# Ballistic current of a germanium p-channel with one transverse mode

## Problem (24 marks)

A germanium p-channel sheet transistor is modelled by a single hole subband with an assumed transport mass $m$ of 0.1 electron masses and an assumed degeneracy $g$ of 2. One transverse mode is kept. The sheet has width $W$ = 10 nm and temperature $T$ = 300 K. The gate holds the hole density at the top of the barrier at $p_s$ = 10¹⁰ cm⁻², so the sheet charge there is $Q = q p_s$ at every drain bias.

**Conventions.** Hole energy is counted upward and a hole carries charge $+q$. $V_D \ge 0$ is the source potential minus the drain potential. The hole electrochemical potentials are therefore $\mu_S$ in the source and $\mu_D = \mu_S - qV_D$ in the drain. Current $I$ is positive when holes flow from source to drain. The bias in thermal units is $u = qV_D/k_BT$.

**Premises.**

1. Along the transport direction the hole potential energy has a single maximum, the barrier top. The bottom of the mode there has energy $\varepsilon_0$.
2. Holes do not scatter. They do not tunnel through the barrier and are not reflected above it. Each contact is in equilibrium and absorbs every hole that reaches it.
3. Occupations are of Boltzmann form (nondegenerate holes).

**Tasks.**

- (a) For one pair of states $\pm k$ at the barrier top, find the ratio of current to charge per length. (3)
- (b) Sum over $k$ to obtain the charge and current of the mode. (5)
- (c) Derive $I/W$ at fixed $Q$, its low-bias and saturation limits, and the shift of the barrier that fixed $Q$ requires. (5)
- (d) Evaluate the model at $V_D$ = 10, 50 and 200 mV, and check premise 3. (4)
- (e) Show that a planar channel with many transverse modes obeys the same law. (4)
- (f) Find the law that results when $\mu_S-\varepsilon_0$ is held fixed instead of $Q$. (3)

## Solution

### (a) One pair of states

A hole at the barrier top with $k>0$ moves toward the drain. By premises 1 and 2 it came from the source, so its occupation is set by $\mu_S$. A hole with $k<0$ came from the drain. **[1]**

With $\eta_S = (\mu_S-\varepsilon_0)/k_BT$ and $k>0$, the two occupations are

$$f_+ = e^{\eta_S}\,e^{-\hbar^2k^2/2mk_BT},\qquad f_- = e^{-u}f_+ .$$

The states have velocities $\pm v_k$, where $v_k=\hbar k/m$. The pair's charge is proportional to $q(f_++f_-)$ and its current to $q v_k(f_+-f_-)$, with the same prefactor. Hence

$$\frac{\text{current}}{\text{charge per length}} = v_k\,\frac{1-e^{-u}}{1+e^{-u}} = v_k\tanh\frac{u}{2}. \qquad\textbf{[2]}$$

The bias factor does not depend on $k$. It is the imbalance between two opposite streams whose populations differ by the factor $e^{-u}$.

### (b) One transverse mode

The number of states per length in $dk$ is $g\,dk/2\pi$. Define the thermal wavelength

$$\lambda = \frac{h}{\sqrt{2\pi m k_BT}} .$$

The density of holes moving toward the drain is a Gaussian integral:

$$p_+ = \frac{g\,e^{\eta_S}}{2\pi}\int_0^\infty e^{-\hbar^2k^2/2mk_BT}\,dk = \frac{g}{2\lambda}\,e^{\eta_S}. \qquad\textbf{[2]}$$

Their current is

$$I_+ = \frac{qg\,e^{\eta_S}}{2\pi}\int_0^\infty \frac{\hbar k}{m}\,e^{-\hbar^2k^2/2mk_BT}\,dk = \frac{qg\,k_BT}{h}\,e^{\eta_S}. \qquad\textbf{[2]}$$

The mean velocity of this stream follows by division:

$$v_T = \frac{I_+}{q p_+} = \frac{2\lambda k_BT}{h} = \sqrt{\frac{2k_BT}{\pi m}} .$$

The stream from the drain has the same integrals, multiplied by $e^{-u}$ and with the velocity reversed. The mode therefore has

$$QW = \frac{qg}{2\lambda}\,e^{\eta_S}(1+e^{-u}),\qquad I = \frac{qg\,k_BT}{h}\,e^{\eta_S}(1-e^{-u}). \qquad\textbf{[1]}$$

### (c) Current at fixed charge

Dividing the two expressions removes $\eta_S$ and $g$:

$$\boxed{\;\frac{I}{W} = Q\,v_T\,\frac{1-e^{-qV_D/k_BT}}{1+e^{-qV_D/k_BT}} = Q\,v_T\tanh\frac{qV_D}{2k_BT}\;} \qquad\textbf{[2]}$$

**Low bias.** Since $\tanh(u/2)\to u/2$ as $u\to0$, the conductance per width at zero bias is

$$\frac{G}{W} = \frac{qQv_T}{2k_BT}.$$

Inserting $v_T=2\lambda k_BT/h$ gives the equivalent one-mode form

$$G = \frac{gq^2}{h}\,e^{\eta_0},\qquad e^{\eta_0} = \frac{\lambda p_sW}{g},$$

where $\eta_0$ is the value of $\eta_S$ at zero bias. The conductance is $gq^2/h$ times the Boltzmann occupation at the mode bottom. **[1]**

**Saturation.** As $u\to\infty$ the stream from the drain vanishes and $I/W\to Qv_T$. The current reaches the fraction 9/10 of this limit when $\tanh(u/2)=9/10$, that is, at $u=\ln 19$. **[1]**

**Barrier shift.** The charge equation gives

$$e^{\eta_S} = \frac{2\lambda p_sW}{g(1+e^{-u})},\qquad \eta_S-\eta_0 = \ln\frac{2}{1+e^{-u}} .$$

As the drain stream disappears, the source stream must double to keep $Q$ fixed. The barrier top then falls relative to $\mu_S$ by

$$\Delta = k_BT\ln\frac{2}{1+e^{-u}},$$

which tends to $k_BT\ln2$. **[1]**

### (d) Numbers

The model gives the following values:

- thermal energy $k_BT$ = 25.9 meV
- thermal wavelength $\lambda$ = 13.6 nm
- stream velocity $v_T$ = 170 km/s
- saturation current per width $Qv_T$ = 2.73 A/m
- zero-bias conductance per width $G/W$ = 52.7 S/m
- bias for 9/10 of saturation: 76.1 mV
- limiting barrier shift $k_BT\ln2$ = 17.9 meV **[1]**

In the table, the one-mode current comes from the expressions for $e^{\eta_S}$ and $I$ in (c) and (b). The last column comes from the planar expressions in (e), at the same $p_s$.

| $V_D$ (mV) | $\tanh(u/2)$ | $\Delta$ (meV) | One-mode $I$ (nA) | One-mode $I/W$ (A/m) | Planar $I/W$ (A/m) |
|---|---|---|---|---|---|
| 10 | 0.191 | 4.52 | 5.21 | 0.521 | 0.521 |
| 50 | 0.747 | 14.4 | 20.4 | 2.04 | 2.04 |
| 200 | 0.999 | 17.9 | 27.2 | 2.72 | 2.72 |

**[2]**

**Check of premise 3.** Let a state lie $xk_BT$ above the electrochemical potential that fills it. Its Boltzmann occupation is $f_B=e^{-x}$ and its Fermi occupation is $f_F=1/(e^x+1)$, so

$$\frac{f_B}{f_F} = 1+f_B .$$

The relative excess of the Boltzmann value is $f_B$ itself. At the barrier top $f_B$ is largest at the mode bottom, for holes from the source, and it grows with $V_D$ toward $2\lambda p_sW/g$ = 0.0136. This is below 1/50, so the Boltzmann form overstates each occupation by less than 1/50 of its Fermi value. **[1]**

### (e) Many modes and the planar channel

Let the transverse modes have energies $\varepsilon_j$ at the barrier top and share the transport mass $m$ and degeneracy $g$. Holes stay in their mode. Each mode contributes the expressions of (b), with $\varepsilon_0$ replaced by $\varepsilon_j$. With $Z=\sum_j e^{(\mu_S-\varepsilon_j)/k_BT}$,

$$QW = \frac{qg}{2\lambda}\,Z\,(1+e^{-u}),\qquad I = \frac{qg\,k_BT}{h}\,Z\,(1-e^{-u}). \qquad\textbf{[2]}$$

The factor $Z$ cancels in $I/(QW)$, and the boxed law returns with the total sheet charge $Q$. The one-mode model thus contains the general law in full: further modes change the value of $\mu_S$ needed for a given $Q$, but not the current at that $Q$.

For a wide planar sheet with transverse mass $m_y$, let $\varepsilon_0$ denote the subband edge at the barrier top. The mode sum becomes an integral over the transverse wave number:

$$Z = e^{\eta_S}\,W\int_{-\infty}^{\infty}\frac{dk_y}{2\pi}\,e^{-\hbar^2k_y^2/2m_yk_BT} = \frac{W}{\lambda_y}\,e^{\eta_S},\qquad \lambda_y=\frac{h}{\sqrt{2\pi m_yk_BT}} .$$

Hence

$$Q = \frac{qg}{2\lambda\lambda_y}\,e^{\eta_S}(1+e^{-u}),\qquad \frac{I}{W} = \frac{qg\,k_BT}{h\lambda_y}\,e^{\eta_S}(1-e^{-u}).$$

The mass $m_y$ enters both through the same factor $1/\lambda_y$ and drops out of the ratio. The mass in $v_T$ is the transport mass. **[1]**

For the single hole mass of this model, $m_y=m$ and $\lambda_y=\lambda$. The largest Boltzmann occupation in the planar channel is then the saturation value $2\lambda^2p_s/g$ = 0.0185, which is also below 1/50. The last two columns of the table agree at all three biases. **[1]**

### (f) Fixed barrier instead of fixed charge

Let $Q_0$ be the sheet charge at $V_D=0$. If $\eta_S$ keeps its zero-bias value, the charge expression in (b) gives

$$Q(V_D) = Q_0\,\frac{1+e^{-u}}{2}. \qquad\textbf{[1]}$$

The ratio $I/(QW)=v_T\tanh(u/2)$ from (c) still holds with this $Q$, so

$$\frac{I}{W} = \frac{Q_0v_T}{2}\left(1-e^{-u}\right). \qquad\textbf{[1]}$$

Its slope at zero bias equals that of the fixed-charge law with $Q=Q_0$, but it saturates at $Q_0v_T/2$, half the fixed-charge value. The missing half is the doubling of the source stream found in (c). An answer that combines $1-e^{-u}$ with the saturation value $Qv_T$ at fixed $Q$ has the wrong low-bias slope, by a factor of 2. **[1]**

The drain bias $V_D$ runs from 0 to 200 mV in the plot of the two laws, at $T$ = 300 K and $m$ = 0.1 electron masses, with the same zero-bias hole density of 10¹⁰ cm⁻² for both. The curves leave the origin with a common slope and then separate, and the fixed-charge current levels off at twice the fixed-barrier value.

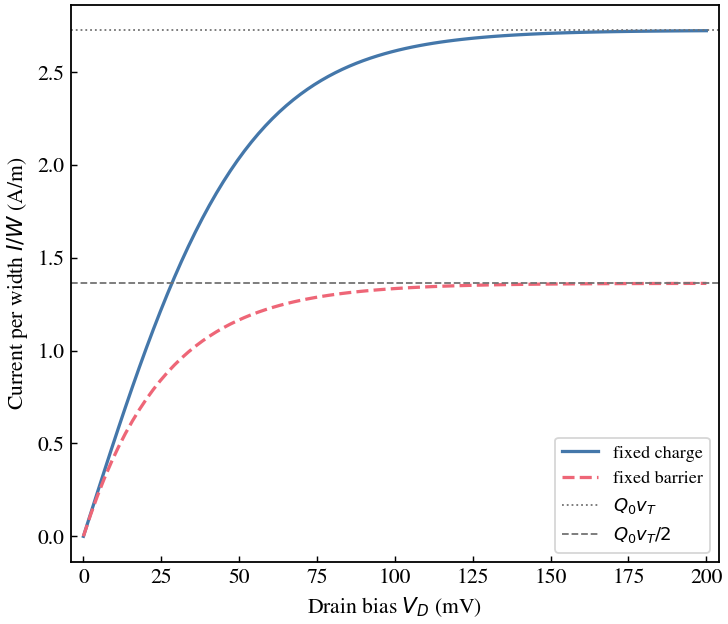

